# Critical hydrogen pressure of a blister

**Premises.** A film is detached from a rigid substrate over a circle of radius $a$. The cavity holds molecular hydrogen at pressure $p$, the outside is vacuum, and the temperature $T$ is uniform and constant. The film is linear elastic and free of residual stress. It obeys Kirchhoff plate theory: it is in plane stress, its normals stay straight and normal, and its energy is kept to second order in the deflection $w(r)$. The deflection is counted away from the interface, primes mean $d/dr$, and the rim is clamped, $w(a)=w'(a)=0$. The blister stays circular, and detaching the film costs a constant adhesion energy $\Gamma$ per unit area.

## At "bending stiffness": which D does a multilayer have?

**Problem 1.** The film consists of bonded isotropic layers with thicknesses $h_i$, mid-heights $z_i$, Young's moduli $E_i$ and a common Poisson ratio $\nu$. Find its bending energy.

**Solution.** Let the plane $z=z_0$ be unstretched. The radial and hoop strains at height $z$ are

$$\varepsilon_r=-(z-z_0)\,w'',\qquad \varepsilon_\theta=-(z-z_0)\,\frac{w'}{r}.$$

With $\bar E=E/(1-\nu^2)$, the energy density is $\tfrac12\bar E(\varepsilon_r^2+\varepsilon_\theta^2+2\nu\varepsilon_r\varepsilon_\theta)$. The net in-plane forces are proportional to $\int\bar E\,(z-z_0)\,dz$, and they vanish for

$$z_0=\frac{\sum_i\bar E_ih_iz_i}{\sum_i\bar E_ih_i}.$$

Integrating the energy density through the thickness brings in the stiffness

$$D=\int\bar E\,(z-z_0)^2\,dz=\sum_i\bar E_ih_i\left[\frac{h_i^2}{12}+(z_i-z_0)^2\right].$$

For a single layer of thickness $h$ this is $D=\bar Eh^3/12$. With $\nabla^2w=w''+w'/r$, the energy per unit area is

$$\frac D2\left[(\nabla^2w)^2-2(1-\nu)\frac{w''w'}{r}\right].$$

The area integral of the second term is proportional to $w'(a)^2-w'(0)^2$. It vanishes because the slope is zero at the clamped rim and at the centre. The bending energy is therefore

$$U=\pi D\int_0^a(\nabla^2w)^2\,r\,dr,$$

and the layering enters it through the single number $D$.

## At "clamped": how do two rim conditions fix a fourth-order equation?

**Problem 2.** Find the profile, the volume $V$ and the bending energy of the blister.

**Solution.** At given $p$ the profile minimises $U-pV$, where $V=2\pi\int_0^a w\,r\,dr$. Variation gives

$$D\,\nabla^2\nabla^2w=p.$$

A particular solution is $pr^4/(64D)$, and the homogeneous solutions are $1$, $r^2$, $\ln r$ and $r^2\ln r$. The centre supplies the two missing conditions. The term $\ln r$ diverges there. The term $r^2\ln r$ gives a shear force per unit length, $D(\nabla^2w)'$, proportional to $1/r$; this requires a point load at the centre, and there is none. The rim conditions fix the remaining two constants:

$$w=w_0\left(1-\frac{r^2}{a^2}\right)^2,\qquad w_0=\frac{pa^4}{64D}. \tag{1}$$

Integration gives the volume and defines the compliance $C$:

$$V=\frac{\pi a^2w_0}{3}=Cp,\qquad C=\frac{\pi a^6}{192D}. \tag{2}$$

Since the volume is linear in the pressure, the work stored during inflation at fixed radius is

$$U=\frac{pV}{2}=\frac{V^2}{2C}=\frac{32\pi Dw_0^2}{3a^2}.$$

## At "energy release rate": is the pressure held fixed?

**Problem 3.** Define $G$ as the decrease of the free energy of film and gas per unit of newly detached area. Find it for a sealed cavity and for a cavity held at constant pressure.

**Solution.** With $N$ molecules sealed in, the free energy is

$$\mathcal F(V,a)=\frac{V^2}{2C(a)}+\mathcal F_{\rm gas}(V,N,T),\qquad \frac{\partial\mathcal F_{\rm gas}}{\partial V}=-p.$$

Mechanical equilibrium, $\partial\mathcal F/\partial V=0$, reproduces $V=Cp$. When the rim advances the volume changes, but this change contributes nothing to first order because $\mathcal F$ is stationary in $V$. What remains is the explicit dependence on $a$:

$$G=-\frac{1}{2\pi a}\left(\frac{\partial\mathcal F}{\partial a}\right)_V=\frac{p^2}{4\pi a}\frac{dC}{da}=\frac{p^2a^4}{128D}. \tag{3}$$

At constant pressure, $\mathcal F_{\rm gas}$ is replaced by $-pV$. This term has no explicit dependence on $a$ either, so (3) holds again. In this case the gas does work $p\,dV$, of which half is stored as bending energy and half is released to the rim. In both cases $G$ is set by the current pressure and radius, whatever the equation of state.

Equations (1) and (2) give three equivalent forms:

$$G=\frac{pw_0}{2}=\frac{3pV}{2\pi a^2}=\frac{M^2}{2D},\qquad M=Dw''(a)=\frac{pa^2}{8}. \tag{4}$$

Here $M$ is the bending moment per unit length of rim. The last form shows that $G$ equals the bending energy per unit area at the rim.

## At "small deflections": small compared with what?

**Problem 4.** Find the pressure and the height at which growth starts. For a single layer, compare the stretching energy omitted so far with the bending energy.

**Solution.** An advance of the rim lowers the total free energy, adhesion included, when $G>\Gamma$ (Griffith's criterion). By (3) the blister grows when $p$ exceeds

$$\boxed{p_c=\frac{\sqrt{128\,D\,\Gamma}}{a^2}} \tag{5}$$

The first form in (4) gives the height at threshold:

$$w_{0c}=\frac{2\Gamma}{p_c}=a^2\sqrt{\frac{\Gamma}{32D}}.$$

If the points of the mid-plane do not move radially, the slope stretches it by the radial strain $w'^2/2$, to leading order. For the profile (1) this costs

$$U_s=\frac{\bar Eh}{2}\int_0^a\left(\frac{w'^2}{2}\right)^2 2\pi r\,dr=\frac{32\pi\bar Eh\,w_0^4}{105\,a^2}.$$

Dividing by $U$ and using $D=\bar Eh^3/12$ gives

$$\eta=\frac{U_s}{U}=\frac{12}{35}\left(\frac{w_0}{h}\right)^2. \tag{6}$$

Letting the film relax radially cannot raise its energy, so $\eta$ is an upper bound on the ratio of stretching to bending energy for this profile. The height is thus to be compared with the film thickness. We take the premise of small deflections to mean $\eta\ll1$, which at threshold reads

$$\frac{9}{70}\,\frac{\Gamma a^4}{\bar Eh^5}\ll1.$$

## At "it grows": does it stop again?

**Problem 5.** Decide whether growth continues at constant pressure and at constant $N$. Model the hydrogen by $p(V-Nb)=Nk_BT$, with a constant excluded volume $b\ge0$ per molecule. Find the number of molecules at threshold.

**Solution.** At constant pressure $G\propto a^4$. Every advance raises $G$ further above $\Gamma$, so growth is unstable.

In a sealed cavity the gas volume must equal the blister volume:

$$N\left(\frac{k_BT}{p}+b\right)=C(a)\,p.$$

Take the logarithmic differential at fixed $N$ and $T$, with $C\propto a^6$:

$$-s\,d\ln p=6\,d\ln a+d\ln p,\qquad s=\frac{k_BT}{k_BT+pb}.$$

Hence $d\ln p/d\ln a=-6/(1+s)$, and (3) gives

$$\frac{d\ln G}{d\ln a}=4-\frac{12}{1+s}\le-2,$$

because $0<s\le1$. The release rate of a sealed blister falls as the blister widens, so quasi-static growth stops when $G$ has come down to $\Gamma$.

At threshold the second form in (4) gives $p_cV=2\pi a^2\Gamma/3$. The equation of state turns this into

$$N_c=\frac{2\pi a^2\,\Gamma}{3\,(k_BT+p_cb)}. \tag{7}$$

For an ideal gas, $b=0$, the stiffness drops out of $N_c$. For any $b\ge0$, $N_c$ increases with $a$, since $a^2$ rises and $p_c$ falls. A wider blister needs more hydrogen to grow, although it needs less pressure.

## At "substrate": what if it bends too?

**Problem 6.** Replace the rigid substrate by the core of a free-standing, stress-free pellicle. The blister lies between a cap of stiffness $D_1$ and a core of stiffness $D_2$, both Kirchhoff plates, with vacuum on both outer faces. Find $p_c$.

**Solution.** Try the clamped profile (1) for each plate, the two bulging in opposite directions. At the rim each transmits a moment $pa^2/8$ and a shear force $pa/2$ per unit length, independent of its stiffness, and no in-plane force. The two moments have opposite senses, and so do the two shear forces. The bonded membrane outside therefore receives no resultant load and stays flat, which is consistent with the clamped rim.

The two volumes add, so the compliances (2) add. Equations (2), (3), (5) and (7) hold for the whole cavity with $D$ replaced by $D_{\rm eff}$ and $w_0$ by the sum of the two heights:

$$\frac1{D_{\rm eff}}=\frac1{D_1}+\frac1{D_2},\qquad p_c=\frac{\sqrt{128\,D_{\rm eff}\,\Gamma}}{a^2}. \tag{8}$$

The bending of the core lowers the critical pressure by the factor $(1+D_1/D_2)^{-1/2}$.

## At the application: a molybdenum silicide pellicle cap

**Problem 7.** A blister of diameter 100 nm lies under the molybdenum silicide cap of a pellicle at 300 K. Treat the pellicle as the model of Problem 6, with these assumed parameters:

- cap: thickness 6 nm, Young's modulus 300 GPa;
- core: thickness 10 nm, Young's modulus 160 GPa;
- Poisson ratio of both: 0.25;
- adhesion energy: 0.1 J/m²;
- excluded volume per hydrogen molecule: 0.025 nm³.

Find the critical pressure, check the deflections, and find how much hydrogen starts the growth and how much doubles the radius.

**Solution.** All the following values belong to this model. The radius is 50 nm. The single-layer formula of Problem 1 gives $D_1$ = 5.76 × 10⁻¹⁵ J and $D_2$ = 1.42 × 10⁻¹⁴ J, so that $D_{\rm eff}$ = 4.10 × 10⁻¹⁵ J. By (8) the critical hydrogen pressure is

**$p_c$ = 91.6 MPa.**

On a rigid substrate the same cap would need 109 MPa by (5). The bending of the core lowers the threshold by 16 %.

At threshold, (1) gives a bulge of 1.55 nm for the cap and 0.629 nm for the core. By (6), $\eta$ is 0.023 for the cap and 0.0014 for the core. The total stretching energy of these profiles is thus less than 1/20 of their bending energy, in keeping with the premise of small deflections.

The cavity has a volume of 5710 nm³. The ratio $p_cb/(k_BT)$ is 0.55, and (7) gives $N_c$ = 8.14 × 10⁴ molecules of H₂. At this filling $d\ln G/d\ln a$ = −3.30, so the sealed blister is stable against further advance.

At twice the radius the critical pressure is a quarter as large, 22.9 MPa. The bulges are then four times as high and $\eta$ is sixteen times as large, 0.37 for the cap, so the bound (6) no longer establishes small deflections. Within the bending model, (7) requires 4.44 × 10⁵ molecules at that radius: doubling the radius takes 5.46 times the hydrogen that starts the growth.

The pressure of a sealed blister falls more steeply with the radius than $p_c$ does, so the two curves cross once, and there growth stops. The plot shows this in the bending model for the pellicle at 300 K with $\Gamma$ = 0.1 J/m²: the fillings of 8.14 × 10⁴ and 4.44 × 10⁵ molecules meet the threshold (8) at 50 nm and 100 nm. The threshold (5) of the same cap on a rigid substrate lies higher by a constant factor.

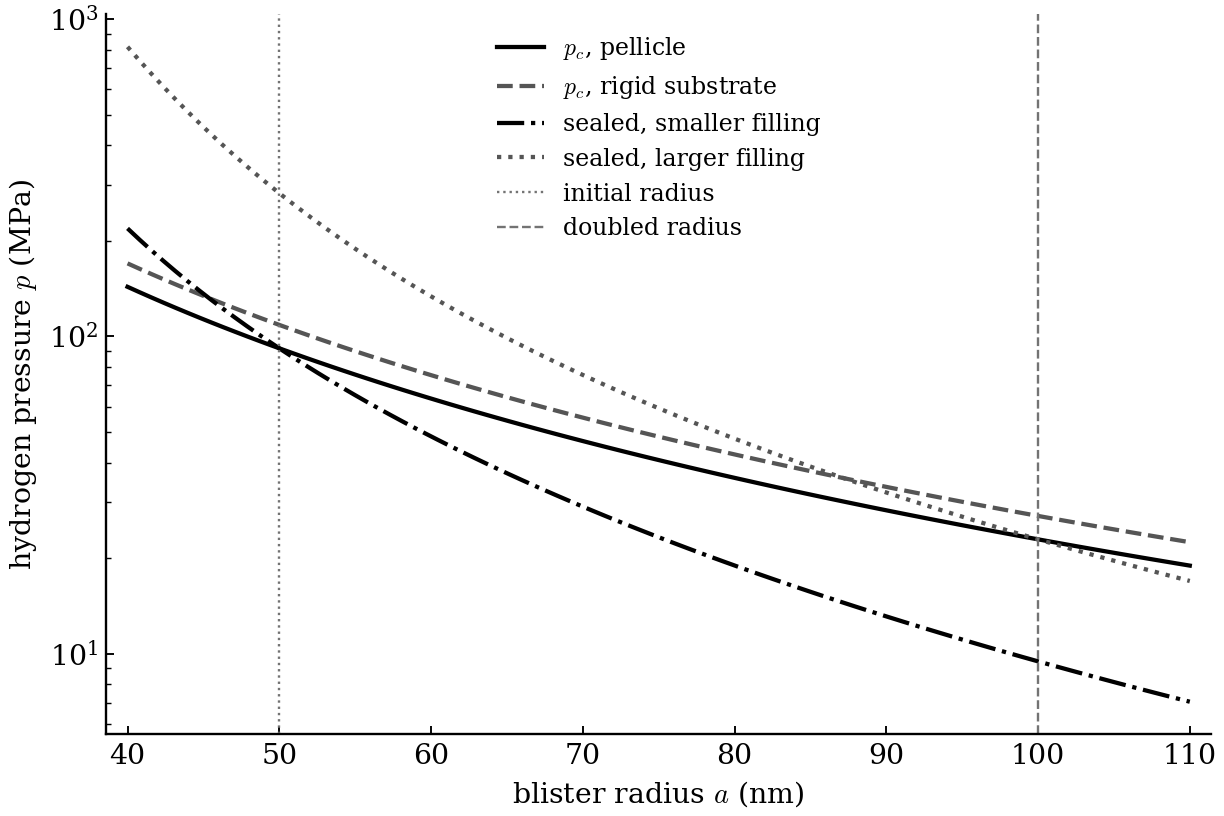

